# The selectivity ceiling from competitive inhibitor adsorption

Let a vapour etch expose two films at once: a target film A, to be removed, and a stop film B, to be kept. An inhibitor is added to the gas and competes with the etchant for surface sites. If its apparent binding constant in the presence of the etchant is larger on B than on A, it raises the selectivity, but only up to a finite ceiling, while the target etch rate falls towards zero. The derivation below gives the ceiling, its price in etch rate, and a pressure that balances the two. 

## Premises and conventions

The index $i$ stands for A or B. The inhibitor has partial pressure $p$ and the etchant has partial pressure $p_F$. Temperature and $p_F$ stay fixed while $p$ is varied.

1. **One molecule per site.** Each surface has equivalent sites. A site is vacant, holds one inhibitor molecule or holds one etchant molecule. Adsorption is non-dissociative.
2. **Independent sites.** Adsorbed molecules do not interact, so the state of one site does not depend on its neighbours.
3. **Adsorption equilibrium.** Coverages have their equilibrium values during etching. Etch products occupy no sites.
4. **The inhibitor only blocks.** It does not react with the films, and it does not change the rate coefficient of the etch step.
5. **An etch event needs $n$ sites free of inhibitor.** Of these, $m$ hold etchant and $n-m$ are vacant, with $0\le m\le n$ and $n\ge 1$. Both numbers are the same on the two films. Etchant that strikes the group directly from the gas enters the rate coefficient $k_i$ as a power of $p_F$, again the same on both films.

The etch rate $r_i$ is a thickness per time. The selectivity is

$$S=\frac{r_A}{r_B},$$

so a larger $S$ means less loss of stop film for a given removal of target film.

## Step 1: the fraction of vacant sites

Let $\theta_v$, $\theta_I$ and $\theta_F$ be the fractions of sites that are vacant, hold inhibitor and hold etchant. Adsorption of inhibitor needs a vacant site and is proportional to $p$; desorption is proportional to $\theta_I$. At equilibrium the two rates balance. With $b_i$ the ratio of the adsorption to the desorption coefficient,

$$\theta_I=b_i\,p\,\theta_v .$$

The same balance for the etchant, with constant $c_i$, gives

$$\theta_F=h_i\,\theta_v,\qquad h_i=c_i\,p_F .$$

Every site is in one of the three states, so $\theta_v+\theta_I+\theta_F=1$. Inserting the two balances yields

$$\theta_v=\frac{1}{1+h_i+b_i p}.$$

Now take the factor $1+h_i$ out of the denominator:

$$\theta_v=\frac{1}{1+h_i}\,\frac{1}{1+K_i p},\qquad K_i=\frac{b_i}{1+h_i}.$$

The inhibitor therefore follows a Langmuir law with an apparent constant $K_i$. Competition with the etchant lowers this constant below $b_i$, because the inhibitor must share the sites. If the etchant occupies no sites, $h_i=0$ and $K_i=b_i$.

## Step 2: the etch rates

By premise 2, the probability that a group of $n$ sites has $m$ specified sites filled with etchant and the other $n-m$ vacant is a product of single-site probabilities:

$$\theta_F^{\,m}\,\theta_v^{\,n-m}=h_i^{\,m}\,\theta_v^{\,n}.$$

The etchant coverage is itself proportional to $\theta_v$. Each of the $n$ sites thus contributes one factor $\theta_v$, whether it must be vacant or must hold etchant.

Let $k_i$ contain the event rate of a ready group, the number of groups per area, the number of equivalent arrangements and the film volume removed per event. Then

$$r_i=k_i h_i^{\,m}\theta_v^{\,n}=\frac{r_{i0}}{(1+K_i p)^n},\qquad r_{i0}=\frac{k_i h_i^{\,m}}{(1+h_i)^n}.$$

For $m=0$ the factor $h_i^{\,m}$ is 1. The quantity $r_{i0}$ is the rate without inhibitor, at the same etchant pressure. For the target film, the remaining fraction of the rate is

$$f=\frac{r_A}{r_{A0}}=\frac{1}{(1+K_A p)^n}.$$

## Step 3: selectivity against inhibitor pressure

Dividing the two rates, with $S_0=r_{A0}/r_{B0}$, gives

$$S(p)=S_0\left[\frac{1+K_B p}{1+K_A p}\right]^n .$$

To see which way $S$ moves, differentiate its logarithm:

$$\frac{d\ln S}{dp}=n\left[\frac{K_B}{1+K_B p}-\frac{K_A}{1+K_A p}\right]=\frac{n\,(K_B-K_A)}{(1+K_A p)(1+K_B p)} .$$

The denominator is positive, so the sign is that of $K_B-K_A$. The inhibitor raises the selectivity if $K_B>K_A$, leaves it unchanged if $K_B=K_A$, and lowers it if $K_B<K_A$.

## Step 4: the ceiling

Define the binding ratio $\rho=K_B/K_A$. For $p>0$, divide the numerator and denominator of the bracket by $p$:

$$\frac{1+K_B p}{1+K_A p}=\frac{1/p+K_B}{1/p+K_A}\;\longrightarrow\;\frac{K_B}{K_A}=\rho\qquad(p\to\infty).$$

Hence

$$\boxed{S_{\max}=S_0\,\rho^{\,n}=S_0\left(\frac{K_B}{K_A}\right)^n,\qquad K_B>K_A}$$

Since $S$ increases strictly with $p$, it stays below $S_{\max}$ at every finite pressure and comes arbitrarily close to it. For $K_B<K_A$ the same limit is approached from above and is a floor.

The cause of the ceiling lies in the two rates. At high inhibitor pressure both fall as $p^{-n}$. Their common pressure dependence cancels in the ratio, and the ratio of binding constants remains.

### The ceiling does not depend on the etchant pressure

Both $S_0$ and $\rho$ contain $h_A$ and $h_B$. Writing them out,

$$S_0=\frac{k_A}{k_B}\left(\frac{c_A}{c_B}\right)^m\left(\frac{1+h_B}{1+h_A}\right)^n,\qquad \rho^n=\left(\frac{b_B}{b_A}\right)^n\left(\frac{1+h_A}{1+h_B}\right)^n .$$

In the product the factors with $h_A$ and $h_B$ cancel:

$$S_{\max}=\frac{k_A}{k_B}\left(\frac{c_A}{c_B}\right)^m\left(\frac{b_B}{b_A}\right)^n .$$

By premise 5, any power of $p_F$ in $k_A$ cancels against that in $k_B$. Under the premises, a change of etchant pressure at fixed temperature can change $S_0$ and the inhibitor pressure needed, but not the ceiling.

## Step 5: the price in target etch rate

The pressure can be eliminated to connect selectivity directly with the remaining rate fraction $f$. From Step 2, $f^{1/n}=1/(1+K_A p)$. Since $K_B p=\rho K_A p$,

$$\frac{1+K_B p}{1+K_A p}=\frac{\rho(1+K_A p)-(\rho-1)}{1+K_A p}=\rho-(\rho-1)f^{1/n}.$$

Therefore

$$S=S_0\left[\rho-(\rho-1)f^{1/n}\right]^n .$$

At $f=1$ this is $S_0$. The ceiling belongs to $f=0$, where the target no longer etches.

Suppose a fraction $\varphi$ of the ceiling is wanted, $S=\varphi S_{\max}$, with $\rho>1$ and $\rho^{-n}\le\varphi<1$. Let $g=\varphi^{1/n}$. Taking the $n$-th root of $S/S_0=\varphi\rho^n$ gives $g\rho=\rho-(\rho-1)f^{1/n}$, so

$$f_\varphi=\left[\frac{\rho\,(1-g)}{\rho-1}\right]^n .$$

The pressure follows from $1+K_B p=g\rho\,(1+K_A p)$. As $\rho K_A=K_B$, this reads $1+K_B p=g\rho+gK_B p$, and

$$p_\varphi=\frac{g\rho-1}{K_B(1-g)} .$$

As $\varphi$ approaches 1, the required pressure grows without bound and the target rate goes to zero.

## Step 6: a balanced inhibitor pressure

Let $E$ be the relative gain in selectivity per relative loss of target rate, for a small increase of $p$. From the definition of $f$,

$$-\frac{d\ln r_A}{dp}=\frac{nK_A}{1+K_A p}.$$

Dividing the derivative of Step 3 by this expression gives

$$E=\frac{K_B-K_A}{K_A(1+K_B p)}=\frac{\rho-1}{1+K_B p}.$$

For $\rho>1$, $E$ starts at $\rho-1$ and falls steadily towards zero. If $\rho>2$, it passes through 1 once, at $K_B p=\rho-2$:

$$p^*=\frac{1}{K_A}-\frac{2}{K_B}.$$

Below $p^*$, a small relative loss of rate buys a larger relative gain in selectivity. Above $p^*$, it buys a smaller one. Since

$$\frac{d\ln(r_A S)}{dp}=(E-1)\,\frac{nK_A}{1+K_A p},$$

$p^*$ is also the pressure at which the product $r_A S$ has its maximum. If $1<\rho\le2$, $E$ is below 1 at every positive pressure, and the product is largest without inhibitor.

At $p^*$ the two Langmuir denominators are

$$1+K_B p^*=\rho-1,\qquad 1+K_A p^*=\frac{2(\rho-1)}{\rho}.$$

Their ratio is $\rho/2$, hence

$$S(p^*)=\frac{S_{\max}}{2^n},\qquad f(p^*)=\left[\frac{\rho}{2(\rho-1)}\right]^n .$$

The balanced point thus lies at a fixed fraction of the ceiling, set by the number of sites alone.

## Step 7: clearing time and stop-film loss

Let a target thickness $d$ be cleared while the stop film is exposed for the whole time. At constant rates the time $t$ and the stop-film loss $\ell_B$ are

$$t=\frac{d}{r_A}=\frac{d}{r_{A0}}(1+K_A p)^n,\qquad \ell_B=r_B t=\frac{d}{S}.$$

With $K_B>K_A$, more inhibitor reduces the loss towards the floor $d/S_{\max}$, while the clearing time increases without bound.

## Numerical illustration: a model system

Take a model etchant and a model inhibitor that satisfy the premises on a target film A and a stop film B. The etchant pressure is 100 Pa, and 50 nm of film A are to be cleared. The following parameters are assumed, so the results are those of the model:

- Number of sites per etch event: $n=$ 2.
- Inhibitor constants: $b_A=$ 0.004 Pa⁻¹ and $b_B=$ 0.04 Pa⁻¹.
- Etchant constants: $c_A=$ 0.001 Pa⁻¹ and $c_B=$ 0.005 Pa⁻¹.
- Without inhibitor, at the stated etchant pressure: $S_0=$ 5 and $r_{A0}=$ 0.4 nm/s.

**Apparent constants.** The etchant terms are $h_A=$ 0.100 and $h_B=$ 0.500. They give $K_A=$ 0.00364 Pa⁻¹ and $K_B=$ 0.0267 Pa⁻¹, so the binding ratio is $\rho=$ 7.33.

**Ceiling.** From $S_0\rho^n$, the ceiling is $S_{\max}=$ 269. The stop-film loss cannot fall below $d/S_{\max}=$ 0.186 nm.

**Operating points.** The balanced pressure is $p^*=$ 200 Pa. The table compares it with no inhibitor, with a chosen pressure of 500 Pa, and with the pressure that gives 90 % of the ceiling. Losses are averages over the film area.

| Inhibitor pressure (Pa) | Selectivity | Target rate (nm/s) | Clearing time (s) | Stop-film loss (nm) |
|---|---|---|---|---|
| 0 | 5 | 0.4 | 125 | 10 |
| 200 | 67.2 | 0.134 | 373 | 0.744 |
| 500 | 129 | 0.0504 | 993 | 0.387 |
| 4350 | 242 | 0.00141 | 3.54 × 10⁴ | 0.207 |

From the third row to the fourth, the selectivity rises by a factor of 1.87, while the clearing time rises by a factor of 35.7. The additional inhibitor saves 0.180 nm of the stop film.

The inhibitor pressure $p$ is varied in the plot, which shows the selectivity as a fraction of its ceiling, $S/S_{\max}$, and the remaining fraction $f$ of the target rate, with the etchant pressure fixed at 100 Pa and the other model parameters as listed above. At the balanced pressure $p^*$ the selectivity has reached 0.250 of the ceiling and the target rate has dropped to 0.335 of its initial value. At much higher pressures the selectivity levels off below the ceiling, while the target rate approaches zero.

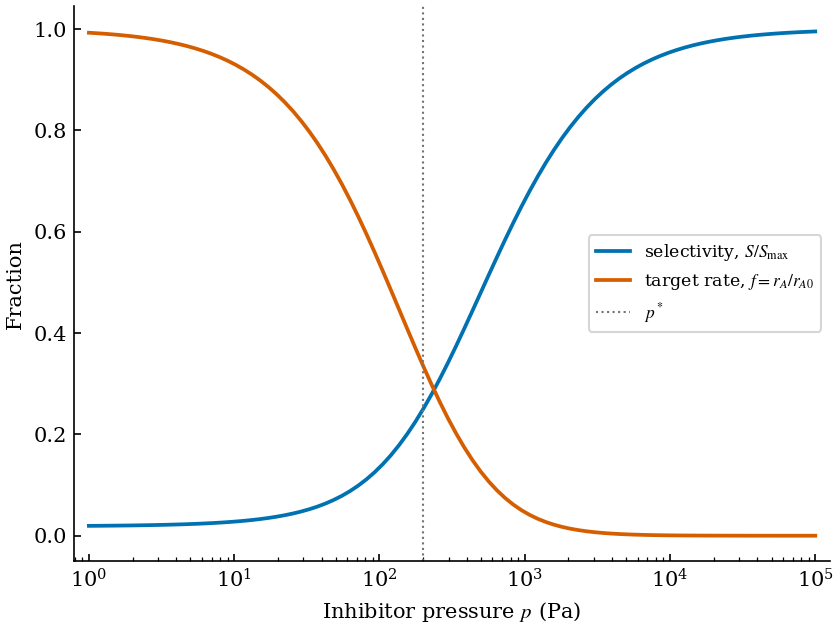

